# Series law and stress ripple in a near-bamboo line

A near-bamboo line alternates between two kinds of segment. A *cluster* segment contains a grain-boundary path along the line. A *bamboo* segment consists of grains that span the cross-section, and it has no such path. An electric current pushes atoms through both. We find the steady drift and the stress that goes with it, first in a model with two sites and then for a continuous line. At each **Predict**, settle on an answer before reading on.

## 1. Premises

The line runs along $x$, has a uniform cross-section and temperature $T$, and repeats with period $L$. One period holds a cluster of length $l_c=fL$ and a bamboo segment of length $l_b=(1-f)L$. Their atomic diffusivities, averaged over the cross-section, are constants $D_c>D_b$, with ratio $r=D_c/D_b$. The stress repeats with the same period, and no voids form.

Every atom feels the same drift force $F>0$ toward $+x$, the direction we call downstream. The hydrostatic stress $\sigma$ is positive in tension. It adds $-\Omega\sigma$ to the chemical potential of an atom of volume $\Omega$, so a stress gradient exerts the force $\Omega\,\partial\sigma/\partial x$. For linear response, the Einstein relation gives the drift velocity

$$v=\frac{D}{kT}\left(F+\Omega\frac{\partial\sigma}{\partial x}\right),\tag{1}$$

where $k$ is Boltzmann's constant. The atomic flux is $v/\Omega$.

The line is confined and elastic, with small strains. A fractional loss of atoms from a piece of it raises the stress there by a modulus $B$ times that fraction. Conservation of atoms then reads

$$\frac{\partial\sigma}{\partial t}=B\,\frac{\partial v}{\partial x}.\tag{2}$$

At $t=0$ the stress has the uniform value $\sigma_0$.

> **Predict.** When the current is switched on, which end of a cluster goes into tension?

At first there is no stress gradient, so atoms move $r$ times faster in the cluster than in the bamboo. The upstream end of the cluster loses more atoms than it receives and goes into tension. The downstream end gains atoms and goes into compression, both relative to $\sigma_0$.

## 2. Two sites and two links

> **Predict.** How many stress values per period does a model need in order to show this?

A single value, repeated in every period, describes a uniform stress. Two values are therefore the minimum. Put site 1 at the upstream end of the cluster and site 2 at its downstream end, with stresses $\sigma_1$ and $\sigma_2$. The cluster links site 1 to site 2. The bamboo links site 2 to site 1 of the next period, whose stress is again $\sigma_1$. Define the *ripple* as

$$s=\sigma_1-\sigma_2 .$$

The model has two rules. The first is that the stress varies linearly along each link. The gradient is then $-s/l_c$ in the cluster and $+s/l_b$ in the bamboo, and Eq. (1) gives

$$v_c=\frac{D_c}{kT}\left(F-\frac{\Omega s}{l_c}\right),\qquad v_b=\frac{D_b}{kT}\left(F+\frac{\Omega s}{l_b}\right).\tag{3}$$

A positive ripple slows the atoms in the cluster and speeds them up in the bamboo.

The second rule is that each site represents the mean stress of a cell made of half of each adjoining link. Both cells have length $L/2$. Integrating Eq. (2) over each cell gives

$$\frac{d\sigma_1}{dt}=\frac{2B}{L}(v_c-v_b),\qquad \frac{d\sigma_2}{dt}=-\frac{2B}{L}(v_c-v_b).\tag{4}$$

> **Predict.** Which combination of the two stresses stays constant, and how does the other evolve?

Adding the two equations shows that $\sigma_1+\sigma_2$ stays at $2\sigma_0$. Subtracting them and inserting Eq. (3) gives

$$\frac{ds}{dt}=\frac{4B}{LkT}\left[(D_c-D_b)F-\Omega s\left(\frac{D_c}{l_c}+\frac{D_b}{l_b}\right)\right].$$

With $s(0)=0$ the solution is $s(t)=s_\infty\,(1-e^{-t/\tau})$, where

$$s_\infty=\frac{F}{\Omega}\,\frac{D_c-D_b}{D_c/l_c+D_b/l_b},\qquad \tau=\frac{LkT}{4B\Omega\,(D_c/l_c+D_b/l_b)}.\tag{5}$$

The steady profile is a triangular wave between $\sigma_0+s_\infty/2$ at site 1 and $\sigma_0-s_\infty/2$ at site 2. The modulus sets the time $\tau$ and drops out of $s_\infty$.

## 3. The series law

In the steady state Eq. (4) requires $v_c=v_b=v$. Define the effective diffusivity by $v=D_{\rm eff}F/kT$.

> **Predict.** Is $D_{\rm eff}$ the length-weighted mean $fD_c+(1-f)D_b$?

That mean gives the length-averaged velocity at $t=0$, when $s=0$ and the two links carry different fluxes. For the steady state, multiply each part of Eq. (3) by the length of its link and divide by $D/kT$:

$$vkT\,\frac{l_c}{D_c}=Fl_c-\Omega s_\infty,\qquad vkT\,\frac{l_b}{D_b}=Fl_b+\Omega s_\infty .$$

The ripple cancels in the sum, which leaves $vkT\,(l_c/D_c+l_b/D_b)=FL$. Hence the **series law**

$$\boxed{\frac{1}{D_{\rm eff}}=\frac{f}{D_c}+\frac{1-f}{D_b}}\tag{6}$$

Now put $vkT=D_{\rm eff}F$ back into each of the two link equations:

$$\boxed{s_\infty=\frac{Fl_c}{\Omega}\left(1-\frac{D_{\rm eff}}{D_c}\right)}=\frac{Fl_b}{\Omega}\left(\frac{D_{\rm eff}}{D_b}-1\right).\tag{7}$$

This is the ripple of Eq. (5) in another form. The stress falls along the cluster by as much as it rises along the bamboo.

> **Predict.** What happens if the bamboo blocks transport? What happens if the cluster becomes infinitely fast?

For $D_b\to0$, Eq. (6) gives $D_{\rm eff}\to0$. The ripple tends to $Fl_c/\Omega$, the value at which the stress gradient cancels the drift force in the cluster. For $D_c\to\infty$ the ripple tends to the same value, but the drift continues with $D_{\rm eff}\to D_b/(1-f)$. For finite positive diffusivities, both limits are upper bounds:

$$s_\infty<\frac{Fl_c}{\Omega},\qquad D_{\rm eff}<\frac{D_b}{1-f}.\tag{8}$$

## 4. Numbers for a model Al(Cu) line

Take a line at 200 °C (473.15 K) with $r$ = 100, period $L$ = 20 µm and $f$ = 0.25. Then $l_c$ = 5.0 µm and $l_b$ = 15 µm. The electric field along the line has magnitude $E$ = 500 V/m. Write $F=Z^*eE$, with $e$ the elementary charge and $Z^*$ the magnitude of the effective charge number.

The assumed parameters are $Z^*$ = 4, $\Omega$ = 0.017 nm³ and $D_b$ = 10⁻¹⁸ m²/s. Copper enters through the assumed diffusivities, and the results below belong to this model line.

We also assume rigid surroundings, so that each piece of the line keeps its volume. Then $B$ is the bulk modulus, $(C_{11}+2C_{12})/3$ for a cubic crystal. The compiled room-temperature values for aluminium, listed by Blaschke, are $C_{11}$ = 106.75 GPa and $C_{12}$ = 60.41 GPa. They give $B$ = 75.9 GPa, which we assume holds for the model line at its temperature.

These inputs give $F/\Omega$ = 18.8 MPa/µm and $Fl_c/\Omega$ = 94.2 MPa.

> **Predict.** A quarter of the line is 100 times faster than the rest. Estimate $D_{\rm eff}/D_b$ and the ripple from Eq. (8).

Both quantities lie within two percent of their bounds. Equation (6) gives $D_{\rm eff}/D_b$ = 1.329, against the bound 4/3, whereas the length-weighted mean is 25.75 times $D_b$. The steady drift velocity is 6.52 × 10⁻¹⁴ m/s.

Equation (7) gives $s_\infty$ = 93.0 MPa, so the stress swings by 46.5 MPa to either side of $\sigma_0$. The net force on an atom is 0.0133 times $F$ in the cluster and 1.33 times $F$ in the bamboo. The ratio of these forces is $1/r$, which makes the two fluxes equal.

> **Predict.** Keep $L$ fixed and lengthen the cluster. Does the ripple keep growing?

In terms of $f$ and $r$, Eq. (5) reads

$$s_\infty=\frac{FL}{\Omega}\,\frac{r-1}{r/f+1/(1-f)} .$$

The ripple vanishes as $f\to0$ and as $f\to1$, where the line is uniform. The denominator is least when $r/f^2=1/(1-f)^2$, so the ripple peaks at

$$f^*=\frac{\sqrt r}{1+\sqrt r},\qquad s_{\max}=\frac{FL}{\Omega}\,\frac{\sqrt r-1}{\sqrt r+1}.$$

At this fraction Eq. (6) gives $D_{\rm eff}=\sqrt{D_cD_b}$. For the model line:

| $f$ | $D_{\rm eff}/D_b$ | $Fl_c/\Omega$ (MPa) | $s_\infty$ (MPa) |
|---|---|---|---|
| 0.25 | 1.33 | 94.2 | 93.0 |
| 0.5 | 1.98 | 188 | 185 |
| $f^*$ = 0.909 | 10 | 343 | 308 |
| 0.99 | 50.3 | 373 | 186 |

Suppose the tension may rise above $\sigma_0$ by an assumed margin $\sigma_m$ = 100 MPa. The largest steady rise is $s_\infty/2$. By Eq. (8), it stays within the margin for any bamboo length if $l_c\le2\Omega\sigma_m/F$, which is 10.6 µm. The line in the first row meets this condition. The line with $f=f^*$ exceeds the margin.

The ripple of the model line follows the bound $Fl_c/\Omega$ closely while the cluster is short, peaks at $f^*$, and then falls steeply to zero as the bamboo disappears. The plot shows $s_\infty$ against $f$ at fixed $L$ = 20 µm and $F/\Omega$ = 18.8 MPa/µm, for $r$ = 100 and for $r$ = 10, whose peak is lower and lies at a smaller fraction. The tension exceeds the margin wherever the ripple lies above the horizontal line at $2\sigma_m$ = 200 MPa.

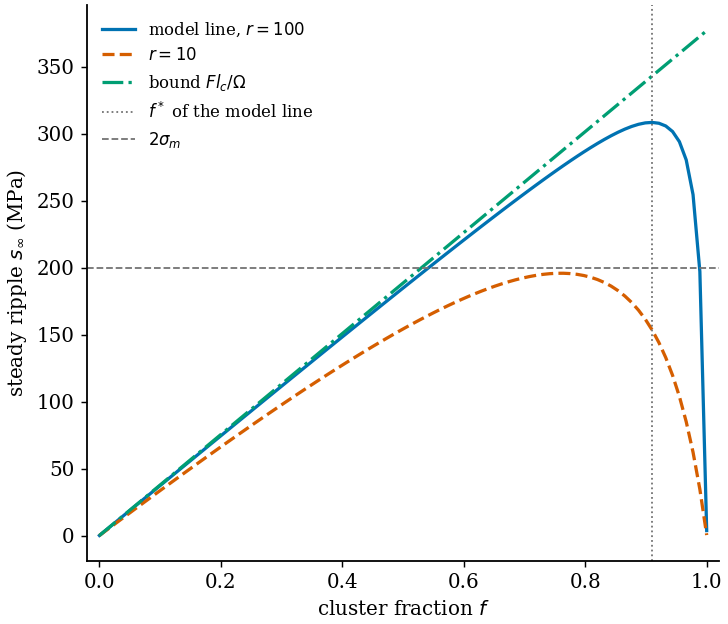

## 5. Comparison with the continuous line

Drop both rules of the two-site model. Let $D(x)$ be any positive, piecewise continuous function with period $L$, and let $\sigma$ and $v$ be continuous at the junctions.

> **Predict.** Do Eqs. (6) and (7) acquire corrections?

In a steady state Eq. (2) makes $v$ independent of $x$. With $vkT=D_{\rm eff}F$, Eq. (1) becomes

$$\frac{d\sigma}{dx}=-\frac{F}{\Omega}\left(1-\frac{D_{\rm eff}}{D(x)}\right).\tag{9}$$

The stress is periodic, so the right side must integrate to zero over one period:

$$\frac{1}{D_{\rm eff}}=\frac1L\int_0^L\frac{dx}{D(x)} .$$

Let $D$ equal $D_c$ on a total fraction $f$ of the period and $D_b$ on the rest. The integral then gives Eq. (6), whatever the number and order of the segments. Integrating Eq. (9) across any one cluster gives the boxed form of Eq. (7), with $l_c$ the length of that cluster.

The two-site steady state is therefore exact for one cluster per period. Equation (9) makes the true profile linear in each segment, as the first rule supposed. The second rule affects the rate of change, and in the steady state it reduces to $v_c=v_b$. The mean of the triangular wave is $\sigma_0$, as conservation of atoms requires.

> **Predict.** Rearrange the period into a cluster of 3 µm, a bamboo segment of 1 µm, a cluster of 2 µm and a bamboo segment of 14 µm. What changes?

The fraction $f$ is the same, so $D_{\rm eff}$ and the two slopes in Eq. (9) are the same. The stress falls by 55.8 MPa, rises by 6.20 MPa, falls by 37.2 MPa and rises by 86.8 MPa. The last rise joins the lowest stress to the highest. The full swing is thus larger than the difference across either cluster, and smaller than the 93.0 MPa of the undivided cluster. The drift depends on the total cluster fraction, while the swing also depends on the arrangement.

## 6. Comparison of the relaxation times

Return to one cluster per period.

> **Predict.** Does the continuous line also relax with the time constant $\tau$ of Eq. (5)?

Let $w$ be the stress minus its steady profile. Equations (1) and (2) give

$$\frac{\partial w}{\partial t}=\frac{\partial}{\partial x}\left(\kappa\frac{\partial w}{\partial x}\right),\qquad \kappa=\frac{B\Omega D}{kT},$$

with $w$ and $\kappa\,\partial w/\partial x$ continuous. Initially $w$ is odd about the centre of each segment. It stays odd, because $\kappa$ is even about those points.

Measure $x$ from the centre of a cluster and consider $0\le x\le L/2$. A mode that decays as $e^{-t/\tau_1}$ is proportional to $\sin q_cx$ in the cluster and to $\sin[q_b(L/2-x)]$ in the bamboo, with $\kappa_cq_c^2=\kappa_bq_b^2=1/\tau_1$. Dividing the two continuity conditions at $x=l_c/2$ gives

$$D_cq_c\cot\frac{q_cl_c}{2}+D_bq_b\cot\frac{q_bl_b}{2}=0 .$$

With $u=q_bl_b/2$ this becomes

$$\sqrt r\,\cot\left(\frac{f\,u}{(1-f)\sqrt r}\right)+\cot u=0,\qquad \tau_1=\frac{l_b^2}{4u^2\kappa_b}.$$

For the model line the smallest positive root is $u$ = 3.131. Its mode keeps one sign over the half period, as does the initial $w$, so it is excited and governs the late approach to the steady state.

The result is $\tau_1$ = 2.91 × 10⁴ s, against the two-site value $\tau$ = 1260 s, a ratio of 23.0. At a junction this mode has the fraction $\sin u$ = 0.0105 of its peak value. The peak lies inside the bamboo segment, where the two-site model has no site. Under the premises of Section 1, two sites reproduce the steady drift and ripple of the continuous line, but for this line they underestimate the time constant with which the whole profile settles.